# Recapture of secondary electrons by a positively charged surface

An ion beam releases secondary electrons from a surface that sits at a positive potential $V$. The field in front of the surface pulls these electrons back. The task is to find the fraction $f$ of the emitted electrons that escapes, and with it the recaptured fraction $R=1-f$.

## Premises and conventions

The elementary charge $e$ is positive, so an electron carries $-e$. The surface is the plane $z=0$, with vacuum at $z>0$. The barrier energy is $U=eV$.

1. **Planar potential.** The electrostatic potential $\Phi(z)$ is static and depends on $z$ alone. It falls from $\Phi(0)=V>0$ to $\Phi(d)=0$, with $\Phi'(z)<0$ in between. An electron that crosses $z=d$ is removed and counts as escaped.
2. **Free flight.** Between $z=0$ and $z=d$ the electrons are non-relativistic, and the electric field $-\Phi'(z)$ is the sole source of force on them.
3. **Cosine emission.** The number of electrons emitted per solid angle is proportional to $\cos\theta$, where $\theta$ is the angle from the outward normal. Direction and energy are statistically independent.
4. **Energy spectrum.** The number emitted per interval of kinetic energy $E$, taken just outside the surface, is proportional to $E/(E+\phi)^4$ for $0<E<\infty$. Here $\phi$ is the work function, expressed as an energy. Charging the surface leaves this spectrum unchanged.
5. **Absorption on return.** An electron that comes back to $z=0$ is absorbed and releases no further electron.

## Step 1: Which energy has to beat the barrier?

**Predict:** an electron leaves at a grazing angle with $E$ slightly above $U$. Does it escape?

The force on an electron has the single component $F_z=e\Phi'(z)$, which is negative and so points back to the surface. The equation of motion along $z$ is

$$m\frac{dv_z}{dt}=e\,\Phi'(z).$$

Multiplying by $v_z=dz/dt$ turns both sides into time derivatives:

$$\frac{d}{dt}\left[\tfrac12 m v_z^2-e\Phi(z)\right]=0 .$$

At emission $v_z=v\cos\theta$, so $\tfrac12 m v_z^2=E\cos^2\theta$. Therefore

$$\tfrac12 m v_z^2(z)=E\cos^2\theta-e\,[V-\Phi(z)].$$

The subtracted term grows steadily from $0$ at the surface to $U$ at $z=d$. Two cases follow.

- If $E\cos^2\theta>U$, the right-hand side stays positive up to $z=d$, and the electron escapes.
- If $E\cos^2\theta<U$, the right-hand side reaches zero at some $z<d$. There $v_z=0$ while the force points inwards, so the electron turns round and returns to the surface.

The borderline $E\cos^2\theta=U$ is a single angle for each energy and contributes nothing to an integral over angles.

**Answer:** the grazing electron returns. The motion parallel to the surface holds part of its energy, and no force converts that part into motion along $z$.

## Step 2: The escaping fraction at one energy

The solid angle between $\theta$ and $\theta+d\theta$ is $2\pi\sin\theta\,d\theta$. Multiplying by $\cos\theta$ and normalising over $0\le\theta\le\pi/2$ gives the probability

$$q(\theta)\,d\theta=2\sin\theta\cos\theta\,d\theta .$$

**Predict:** at $E=2U$, what fraction of the electrons escapes?

For $E\le U$ none escapes, because $E\cos^2\theta\le E\le U$. For $E>U$ the escaping directions fill a cone $\theta<\theta_c$ with $\cos^2\theta_c=U/E$. The fraction inside the cone is

$$\eta(E)=\int_0^{\theta_c}2\sin\theta\cos\theta\,d\theta=\sin^2\theta_c=1-\frac{U}{E}.$$

**Answer:** at $E=2U$ the fraction is $1/2$.

## Step 3: One integral that serves twice

Normalising the spectrum requires, for $a>0$,

$$J(a)=\int_0^\infty\frac{x\,dx}{(x+a)^4}.$$

Put $s=x+a$, so that $x=s-a$:

$$J(a)=\int_a^\infty\left(\frac1{s^3}-\frac{a}{s^4}\right)ds=\frac1{2a^2}-\frac1{3a^2}=\frac1{6a^2}.$$

With $a=\phi$, the normalised spectrum is

$$p(E)=\frac{6\phi^2E}{(E+\phi)^4}.$$

## Step 4: Averaging over the spectrum

**Predict:** $\eta(E)$ contains $1/E$. What happens to it when it is multiplied by $p(E)$?

Since energy and direction are independent, the total escaping fraction is the average of $\eta$ over $p$:

$$f=\int_U^\infty p(E)\left(1-\frac UE\right)dE=6\phi^2\int_U^\infty\frac{E-U}{(E+\phi)^4}\,dE .$$

The factor $E$ in the spectrum cancels the $1/E$. Now shift the variable with $x=E-U$. The lower limit becomes $0$ and the denominator becomes $(x+\phi+U)^4$, so the integral is $J(\phi+U)$:

$$f=6\phi^2J(\phi+U)=\frac{6\phi^2}{6(\phi+U)^2}.$$

The result is

$$\boxed{\,f=\left(\frac{\phi}{\phi+eV}\right)^2\,}$$

With $\phi$ in electronvolts and $V$ in volts, the numerical values can be inserted directly as $[\phi/(\phi+V)]^2$. The recaptured fraction is

$$R=1-f=\frac{eV\,(2\phi+eV)}{(\phi+eV)^2}.$$

At $V=0$ these give $f=1$ and $R=0$. As $V$ grows, $f$ falls steadily towards zero. The distance $d$ and the detailed shape of $\Phi(z)$ have dropped out, because the escape condition contains the total potential difference alone.

**Predict:** at which potential is half of the emission recaptured?

Setting $f=1/2$ gives $\phi+eV=\sqrt2\,\phi$, hence

$$V_{1/2}=(\sqrt2-1)\,\frac{\phi}{e}.$$

## Step 5: What goes wrong if the angle is ignored?

Suppose every electron with $E>U$ were counted as escaping.

**Predict:** by what factor could this overstate the escape?

The count would be

$$f_E=\int_U^\infty p(E)\,dE=6\phi^2\int_{\phi+U}^\infty\left(\frac1{s^3}-\frac{\phi}{s^4}\right)ds .$$

Evaluating the two terms gives

$$f_E=6\phi^2\left[\frac1{2(\phi+U)^2}-\frac{\phi}{3(\phi+U)^3}\right]=\frac{\phi^2(\phi+3U)}{(\phi+U)^3}.$$

Dividing by the correct fraction,

$$\frac{f_E}{f}=\frac{\phi+3U}{\phi+U}.$$

**Answer:** the ratio is $1$ at $U=0$ and rises towards $3$ for $U\gg\phi$. The angular condition can therefore change the escaping current by nearly a factor of three.

## Step 6: The electrons that get through

**Predict:** each escaping electron gives up the energy $U$. Is the mean kinetic energy of the survivors at $z=d$ lower than the mean kinetic energy of all electrons at emission?

Let $u=\sin^2\theta$. Since $du=2\sin\theta\cos\theta\,d\theta$, cosine emission means that $u$ is uniformly distributed between $0$ and $1$. The joint density in $(E,u)$ is then $p(E)$.

Let $E'$ and $u'=\sin^2\theta'$ describe the electron at $z=d$. Total energy conservation gives $E'=E-U$. The absence of a force parallel to the surface gives $E'u'=Eu$. Hence

$$E=E'+U,\qquad u=\frac{E'}{E'+U}\,u' .$$

The escape condition $u<1-U/E$ becomes $u'<1$, so the survivors fill the whole range $0<u'<1$. Because $E$ does not depend on $u'$, the Jacobian determinant is

$$\frac{\partial(E,u)}{\partial(E',u')}=\frac{E'}{E'+U}.$$

The density of survivors, per emitted electron, is therefore

$$p(E'+U)\,\frac{E'}{E'+U}=\frac{6\phi^2E'}{(E'+\phi+U)^4}.$$

It does not depend on $u'$, so the survivors again have a cosine distribution. Their spectrum has the original form with $\phi$ replaced by $\phi+U$. Integrating over $E'$ and $u'$ gives $6\phi^2J(\phi+U)=f$, which confirms the boxed result by a second route.

For the mean energy, the substitution $s=x+a$ gives

$$\int_0^\infty\frac{x^2\,dx}{(x+a)^4}=\int_a^\infty\left(\frac1{s^2}-\frac{2a}{s^3}+\frac{a^2}{s^4}\right)ds=\frac1a-\frac1a+\frac1{3a}=\frac1{3a}.$$

A normalised spectrum $6a^2x/(x+a)^4$ thus has the mean $6a^2/(3a)=2a$. At emission $a=\phi$, and for the survivors at $z=d$ $a=\phi+U$:

$$\langle E\rangle=2\phi,\qquad \langle E'\rangle=2(\phi+U).$$

**Answer:** the mean is higher, by $2U$. The barrier takes $U$ from each survivor, but it also removes the slow electrons from the average.

## Numerical illustration: a charged titanium film

A titanium film is charged to $+$20 V relative to the collecting plane. Its work function is taken as 4.33 eV, the compiled value for polycrystalline titanium (Tran 2019). The emission spectrum is that of premise 4, so the fractions below are results of this model.

**Predict:** the mean emission energy is $2\phi=$ 8.66 eV, which lies below the barrier of 20 eV. Will most electrons return?

The sum in the denominator is $\phi+eV=$ 24.33 eV. The escaping fraction is

$$f=\left(\frac{\phi}{\phi+eV}\right)^2=0.0317.$$

Thus 3.17 % of the secondary electrons escape and 96.8 % are recaptured. Counting by total energy alone would have given an escape of 8.37 %, too large by a factor of 2.64. Half of the emission is already recaptured at $V_{1/2}=$ 1.79 V.

The correct fraction $f$ drops steeply as soon as the surface is charged, whereas the count by total energy alone, $f_E$, starts out flat and stays above it. Both are plotted against the surface potential $V$ for the work function of titanium, $\phi=$ 4.33 eV, and the vertical line marks $V_{1/2}$, where $f$ has fallen to one half.

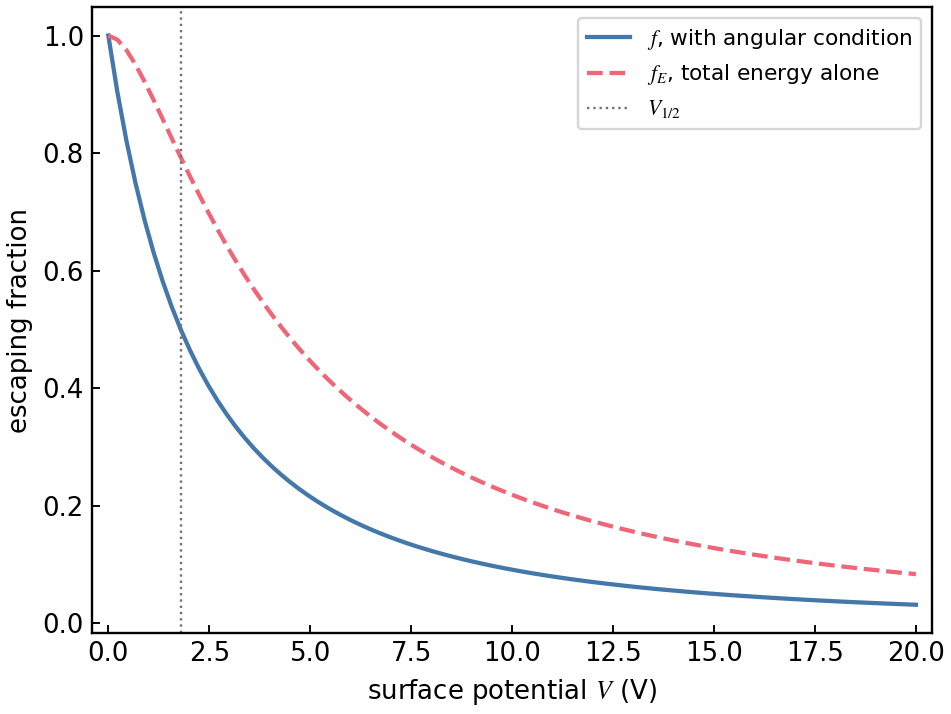

